# Two dots and a runaway curve

The green curve is fresh off the program: C⁵⁺, one electron around a fixed point nucleus, no relativity or spin, angular momentum $l=1$. It shows $g_1(r,r';E)$, the response at $r$ to a unit source at $r'$, at energy $E$.

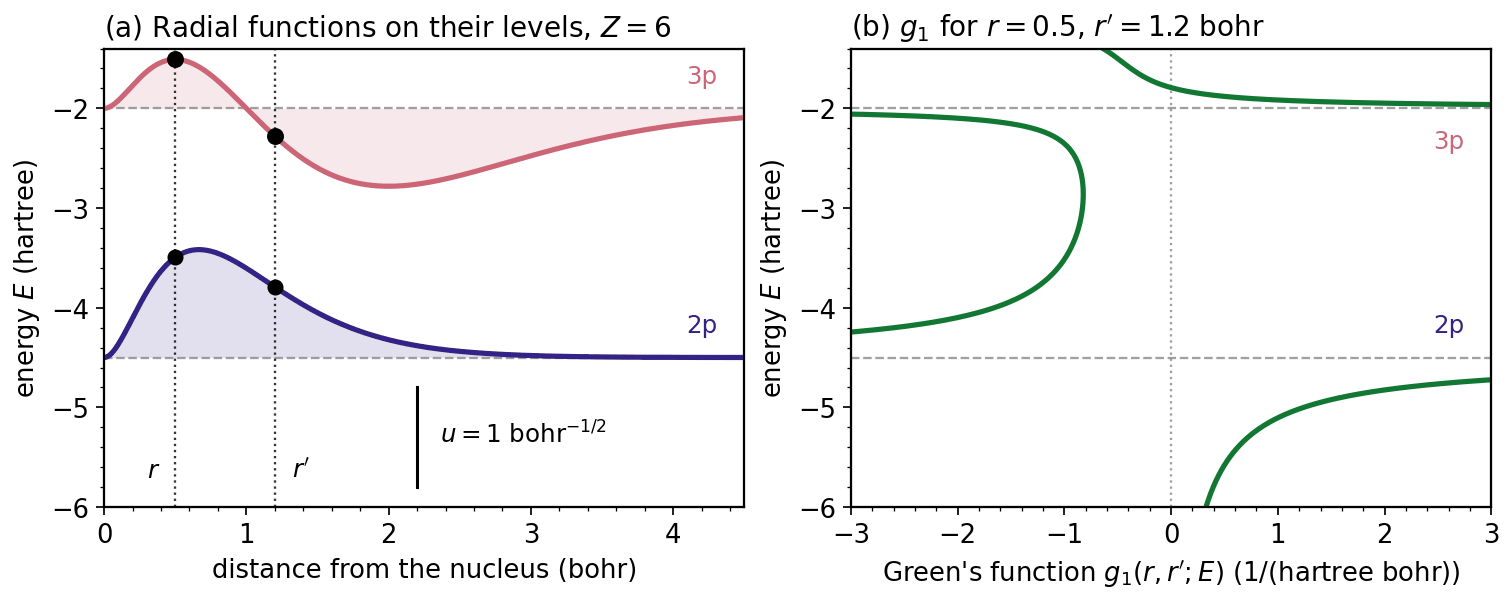

I follow the curve upward in (b). Just under the 2p line it runs off to the right, then comes back from the left. At the 3p line the sides are swapped: off to the left, back from the right. What does 3p do differently?

## A guess from the dots

The source drives each state in proportion to its radial function $u$ at $r'$, and I detect it in proportion to $u$ at $r$. Close to a level $E_n$, that state should dominate:

$$g_1\approx\frac{u(r)\,u(r')}{E_n-E}.$$

So the sign of the product decides the exit side. In (a), I compare each pair of black dots with its own dashed line. The salmon pair explains the swap: the 3p function has a node between $r$ and $r'$.

## Does the size fit too?

If the guess is right, $g_1\,(E_n-E)$ near a level should equal the product of two dot heights. The units agree: both are 1/bohr.

**2p, from (b).** I read energies where the curve meets the side edges, $g_1=\pm3$.

- Right edge, $E\approx-4.72$: $3\times0.22=0.66$
- Left edge, $E\approx-4.25$: $(-3)\times(-0.25)=0.75$

The mean is about 0.7.

**2p, from (a).** With the scale bar as ruler, the dot at $r'$ stands 0.7 above its line. The dot at $r$ has such a convenient height that the multiplication does itself. The products match.

Why average? All the other states, including the unbound ones, add a background $B$ to $g_1$ that varies slowly here. It contributes $B\,(E_n-E)$ to my product, which changes sign across the level and nearly cancels in the mean.

**3p, from (b).** The edge readings are about $-1.96$ and $-2.06$:

$$3\times(-0.04)=-0.12,\qquad (-3)\times0.06=-0.18.$$

The mean is $-0.15$, rough because a reading error of 0.01 hartree already shifts either product by 0.03. The salmon dots, multiplied with their signs, agree within that error.

So an energy gap times a response gives the same number as two heights on a wave function, multiplied together. The curve in (b) knows where the levels are, and also, for each level, the product of its normalised function's values at my two points.

**Next run:** keep $r$, but move $r'$ to where the salmon curve crosses its dashed line. The product is then zero, so $g_1$ should pass through $E=-2$ hartree without running away. The 3p level would still exist, but this pair of points couldn't detect it.